# Hyperbolic-sine law for stress-assisted crack velocity

Dear Marta,

Near the threshold of a hydrophilic silicon wafer bond, the crack velocity is the difference between two rates: bonds opening at the front and bonds closing again. When the mechanical driving force tilts a symmetric activation barrier between these two events, the result is

$$v=2v_a\,\sinh\!\left[\frac{G-W}{2NkT}\right].$$

Here $G$ is the mechanical energy released per unit of new crack area, and $W$ is the value of $G$ at which the crack neither advances nor recedes in the given environment. $N$ is the number of bonds per unit area of the interface, with the two crack faces counted as one area. $T$ is the absolute temperature and $k$ is Boltzmann's constant. The velocity $v$ is positive when the crack lengthens. At $G=W$ the openings alone would move the front forward at $v_a$, and the closings alone would move it back at the same speed.

## Premises

1. The front carries $\rho$ active sites per unit length, and $\rho$ stays constant as the front moves. An opening at a site adds the crack area $1/N$; a closing removes the same area.
2. $G$, $T$ and the environment are constant during one event, and the environment is in equilibrium with the crack tip. Openings occur at each site with rate $k_+$ and closings with rate $k_-$. Neither rate depends on earlier events.
3. Both rates have the activated form $k_\pm=\nu\,e^{-B_\pm/kT}$ with a common prefactor $\nu$. The barriers $B_\pm$ are read from a free-energy profile along a coordinate $x$, which runs from $0$ (bond closed) to $1$ (bond open).
4. At $G=W$ this profile, $F_0(x)$, is symmetric about $x=1/2$. It has minima at $0$ and $1$ and a maximum of height $B_0$ at $1/2$.
5. A change of $G$ away from $W$ adds a term linear in $x$. The closed state, the barrier top and the open state keep their positions $0$, $1/2$ and $1$.

## The net work per bond

Let $\Pi$ be the elastic energy of the wafers plus the potential energy of the loads. By definition $G=-\partial\Pi/\partial A$, where $A$ is the crack area. One opening creates the area $1/N$, so it changes $\Pi$ by $-G/N$.

The same opening replaces bonded interface by two free faces and may exchange molecules with the environment. Let the free-energy cost of this, with the exchanged molecules counted at their chemical potential, be $\Gamma$ per unit area. The total change for one opening is then

$$\Delta\Omega=\frac{\Gamma-G}{N}.$$

Opening and closing balance when $\Delta\Omega=0$, that is, at $G=\Gamma$. This is the definition of $W$, so $\Gamma=W$. With the net work per bond

$$\Delta=\frac{G-W}{N},$$

the free energy changes by $\Delta\Omega=-\Delta$ when a bond opens.

## The tilted barrier

By premise 5 the profile away from threshold is

$$F(x)=F_0(x)-x\,\Delta .$$

The linear term vanishes at $x=0$ and equals $-\Delta$ at $x=1$, as the energy balance requires. At the barrier top it equals $-\Delta/2$. The barrier for opening is therefore

$$B_+=F(1/2)-F(0)=B_0-\frac{\Delta}{2},$$

and the barrier for closing is

$$B_-=F(1/2)-F(1)=\left(B_0-\frac{\Delta}{2}\right)-(-\Delta)=B_0+\frac{\Delta}{2}.$$

With $k_0=\nu e^{-B_0/kT}$ the rates become

$$k_+=k_0\,e^{\Delta/(2kT)},\qquad k_-=k_0\,e^{-\Delta/(2kT)} .$$

Their ratio is $e^{\Delta/kT}=e^{-\Delta\Omega/kT}$, which is the condition of detailed balance. The factor $2$ in the denominator of the law comes from this sharing of the work: half of it lowers the opening barrier, and half raises the closing barrier.

## From rates to velocity

Let $n$ be the number of openings minus closings at one site, and let $P_n(t)$ be its probability. Premise 2 gives

$$\frac{dP_n}{dt}=k_+P_{n-1}+k_-P_{n+1}-(k_++k_-)P_n .$$

Multiply by $n$ and sum over all $n$. Shifting the summation index turns the first term into $k_+\langle n+1\rangle$ and the second into $k_-\langle n-1\rangle$. Hence

$$\frac{d\langle n\rangle}{dt}=k_+\langle n+1\rangle+k_-\langle n-1\rangle-(k_++k_-)\langle n\rangle=k_+-k_- .$$

A front of length $\ell$ has $\rho\ell$ sites, so its crack area grows at the mean rate $\rho\ell(k_+-k_-)/N$. The same growth rate is $\ell v$, where $v$ is the mean front velocity. Dividing by $\ell$ gives

$$v=\frac{\rho}{N}\,(k_+-k_-).$$

At $G=W$ both rates equal $k_0$, so the common forward and backward velocity is $v_a=\rho k_0/N$. Inserting the rates,

$$v=v_a\left[e^{\Delta/(2kT)}-e^{-\Delta/(2kT)}\right]=2v_a\sinh\!\left[\frac{G-W}{2NkT}\right].$$

This is the stated law. It is odd in $G-W$: equal distances above and below threshold give equal speeds of advance and recession.

## What the symmetry contributes

Suppose that a fraction $\beta$ of the net work, instead of one half, is delivered by the time the barrier top is reached. Then $B_+=B_0-\beta\Delta$ and $B_-=B_0+(1-\beta)\Delta$, and

$$v=v_a\left[e^{\beta\Delta/kT}-e^{-(1-\beta)\Delta/kT}\right]
=2v_a\,e^{(\beta-1/2)\Delta/kT}\sinh\frac{\Delta}{2kT}.$$

The extra exponential disappears for $\beta=1/2$. Differentiating at $\Delta=0$ gives $dv/d\Delta=v_a/kT$ for every $\beta$. The initial slope of velocity against $G$ is therefore $v_a/(NkT)$ whether or not the barrier is symmetric; the symmetry shows in the curvature.

Premise 5 also fixes the positions of the minima and the maximum. To find the effect of letting them move, take the smooth periodic profile

$$F(x)=B_0\sin^2(\pi x)-x\Delta .$$

Its stationary points satisfy $\sin(2\pi x)=s$ with $s=\Delta/(\pi B_0)$ and $|s|<1$. The minimum lies at $x_0=\arcsin(s)/(2\pi)$ and the next maximum at $x_1=1/2-x_0$. Since $\sin^2(\pi x_1)=\cos^2(\pi x_0)$, the opening barrier is

$$B_+=B_0\cos(2\pi x_0)-\Delta\left(\frac12-2x_0\right)=\bar B-\frac{\Delta}{2},$$

$$\bar B=B_0\left[\sqrt{1-s^2}+s\arcsin s\right].$$

The closing event starts from the minimum at $x_0+1$ and crosses the same maximum, so $B_-=\bar B+\Delta/2$. The difference between the barriers is still $\Delta$. Their mean, however, has risen from $B_0$ to $\bar B$, and expansion in $s$ gives

$$\bar B-B_0=\frac{\Delta^2}{2\pi^2B_0}+O(\Delta^4).$$

With the prefactor held fixed, the moving stationary points multiply the velocity by $e^{-(\bar B-B_0)/kT}$. The correction in the exponent starts at second order in $\Delta$, so it leaves the slope at threshold unchanged.

## Humidity moves the threshold and the velocity scale

As a model of the hydrophilic interface, let each opening consume one water molecule and each closing release one:

$$\text{Si–O–Si}+\text{H}_2\text{O}\rightleftharpoons 2\,\text{Si–OH}.$$

Let $a$ be the water activity at the tip. Take the opening rate at fixed $G$ to be proportional to $a$, and the closing rate to be independent of it. With constants $K_\pm$ that depend on neither $a$ nor $G$,

$$k_+=aK_+e^{G/(2NkT)},\qquad k_-=K_-e^{-G/(2NkT)} .$$

Setting the rates equal at $G=W$ gives

$$W=NkT\ln\frac{K_-}{K_+}-NkT\ln a .$$

The product $k_+k_-=aK_+K_-$ does not contain $G$. At threshold both rates equal its square root, so

$$v_a=\frac{\rho}{N}\sqrt{aK_+K_-}.$$

In this model, lowering the humidity raises $W$ and reduces $v_a$ in proportion to $\sqrt a$. A single pair $(W,v_a)$ therefore belongs to a single humidity and temperature.

## Obtaining $N$ and $v_a$ from velocities

Suppose you have measured $W$, and then the velocities $v_1$ at $G-W=g$ and $v_2$ at $G-W=2g$, with $g>0$. Because $\sinh 2y=2\sinh y\cosh y$, the ratio is

$$\frac{v_2}{v_1}=2\cosh\frac{g}{2NkT},
\qquad
N=\frac{g}{2kT\,\operatorname{arcosh}[v_2/(2v_1)]}.$$

The scale $v_a$ has cancelled, and it then follows from $v_1$.

A straight-line fit to $\ln v$ gives a different number near threshold. With $u=(G-W)/(2NkT)>0$, the local slope is

$$\frac{d\ln v}{dG}=\frac{\coth u}{2NkT}.$$

If this slope is interpreted as $1/(2N_{\rm app}kT)$, the apparent bond density is $N_{\rm app}=N\tanh u$, which is smaller than $N$. The cause is the closing rate, which a purely exponential law omits. That law, $v_ae^u$, exceeds the full velocity by the factor $1/(1-e^{-2u})$.

## The driving force in a blade test

Let a blade of thickness $h$ hold apart two identical wafers of thickness $t_w$, and let $L$ be the distance from the blade contact to the crack front. Treat each wafer as a slender beam clamped at the front, with no strain along the front and only a transverse force at the blade. With $\xi$ measured from the front, the deflection of one wafer is

$$w(\xi)=\frac{h}{2}\,\frac{3L\xi^2-\xi^3}{2L^3}.$$

This satisfies $w(0)=w'(0)=0$, $w(L)=h/2$ and $w''(L)=0$. Let $E'$ be the stretching modulus at zero strain along the front and zero stress normal to the wafer. The bending energy of both wafers per unit front length is

$$U=2\int_0^L\frac{E't_w^3}{24}\,[w''(\xi)]^2\,d\xi=\frac{E't_w^3h^2}{16L^3}.$$

The blade is stationary and does no work, so

$$G=-\frac{dU}{dL}=\frac{3E't_w^3h^2}{16L^4}.$$

For (001) wafers with the crack running along [110], a strain $e$ in that direction has the crystal-axis components $\varepsilon_{11}=\varepsilon_{22}=e/2$ and $\gamma_{12}=e$. Including the normal strain $\varepsilon_{33}=z$, the energy density is

$$\frac{C_{11}}{2}\left(\frac{e^2}{2}+z^2\right)+C_{12}\left(\frac{e^2}{4}+ez\right)+\frac{C_{44}}{2}e^2 .$$

Zero normal stress requires $z=-C_{12}e/C_{11}$. Substituting this and equating the density to $E'e^2/2$ gives

$$E'=\frac{C_{11}+C_{12}+2C_{44}}{2}-\frac{C_{12}^2}{C_{11}}.$$

At fixed blade position $G$ falls as the crack grows. The crack has zero velocity at the length $L_{\rm eq}$ where $G=W$. From $dG/dL=-4G/L$ and $dL/dt=v$,

$$\frac{du}{dt}=-\frac{4G}{L}\,\frac{2v_a\sinh u}{2NkT}.$$

Replacing $G/L$ by its threshold value $W/L_{\rm eq}$ gives the local equation

$$\frac{du}{dt}=-\frac{\sinh u}{\tau},\qquad \tau=\frac{NkT\,L_{\rm eq}}{4v_aW}.$$

Since $d\ln\tanh(u/2)/du=1/\sinh u$ for $u>0$, its solution from an initial value $u_0$ is

$$\tanh\frac{u}{2}=\tanh\frac{u_0}{2}\,e^{-t/\tau}.$$

## Numerical illustration

Take two (001) silicon wafers, each 0.725 mm thick, a blade 0.1 mm thick and a temperature of 298 K. The made-up readings are a threshold length of 20 mm and, earlier in the same test, a crack length of 19.8 mm. The model has an assumed bond density of 4 per nm², an assumed $v_a$ of 10 nm/s and an assumed barrier $B_0$ of 0.7 eV.

The compiled elastic constants of silicon (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. They give $E'$ = 170 GPa. The blade formula and the velocity law then yield:

| Quantity | Value |
|---|---|
| $W$, from the threshold length | 0.7575 J/m² |
| $G$, at the earlier length | 0.7885 J/m² |
| $G-W$ | 0.0311 J/m² |
| Net work per bond $\Delta$ | 48.5 meV |
| $u=\Delta/(2kT)$ | 0.944 |
| Crack velocity $v$ | 21.8 nm/s |

The opening events alone would give 25.7 nm/s, which is 1.18 times the net velocity. A local exponential fit at this point would return an apparent bond density of 2.95 per nm² instead of the assumed one. For the smooth periodic profile, the movement of its stationary points lowers the velocity by 0.66 percent.

The net velocity is compared with the velocities from openings alone and from closings alone, as functions of $G-W$ at 298 K with $N$ = 4 per nm² and $v_a$ = 10 nm/s. The net curve passes through zero at threshold, approaches the opening curve well above it and the closing curve well below it. At the earlier reading, marked by the vertical line, the gap between the net and opening curves is still visible.

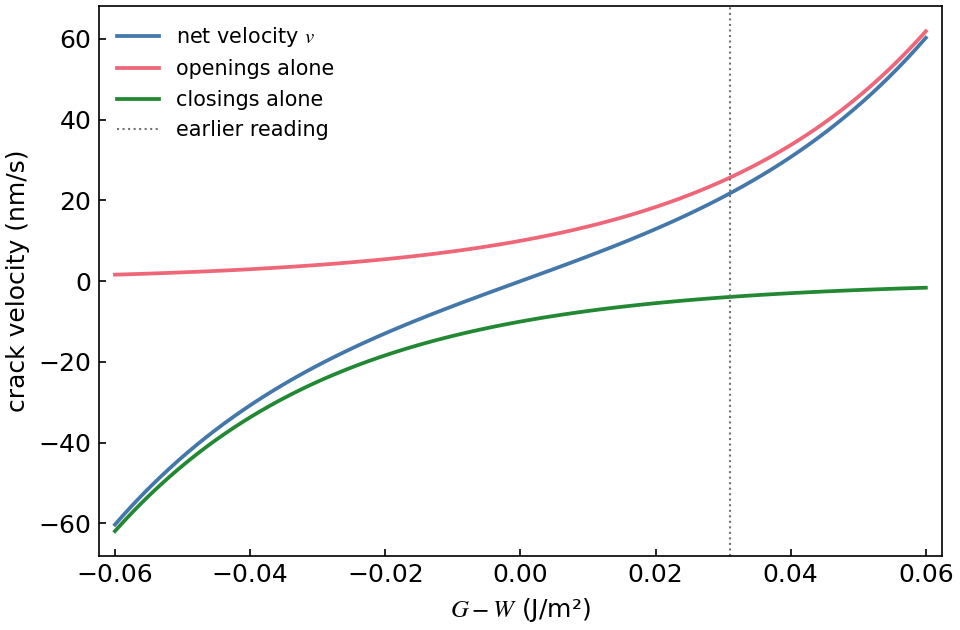

The relaxation time is $\tau$ = 1.09 × 10⁴ s. The local solution predicts that $G-W$ halves after 6960 s. Integrating $dt=dL/v(L)$ with the full blade formula gives 6710 s. The full time is shorter because $G/L$ exceeds its threshold value throughout the approach.

If the water activity were halved at the same temperature, the humidity model would raise $W$ by 0.0114 J/m² and multiply $v_a$ by $1/\sqrt2$. These velocities, times and shifts belong to the model with its assumed parameters.

Jonas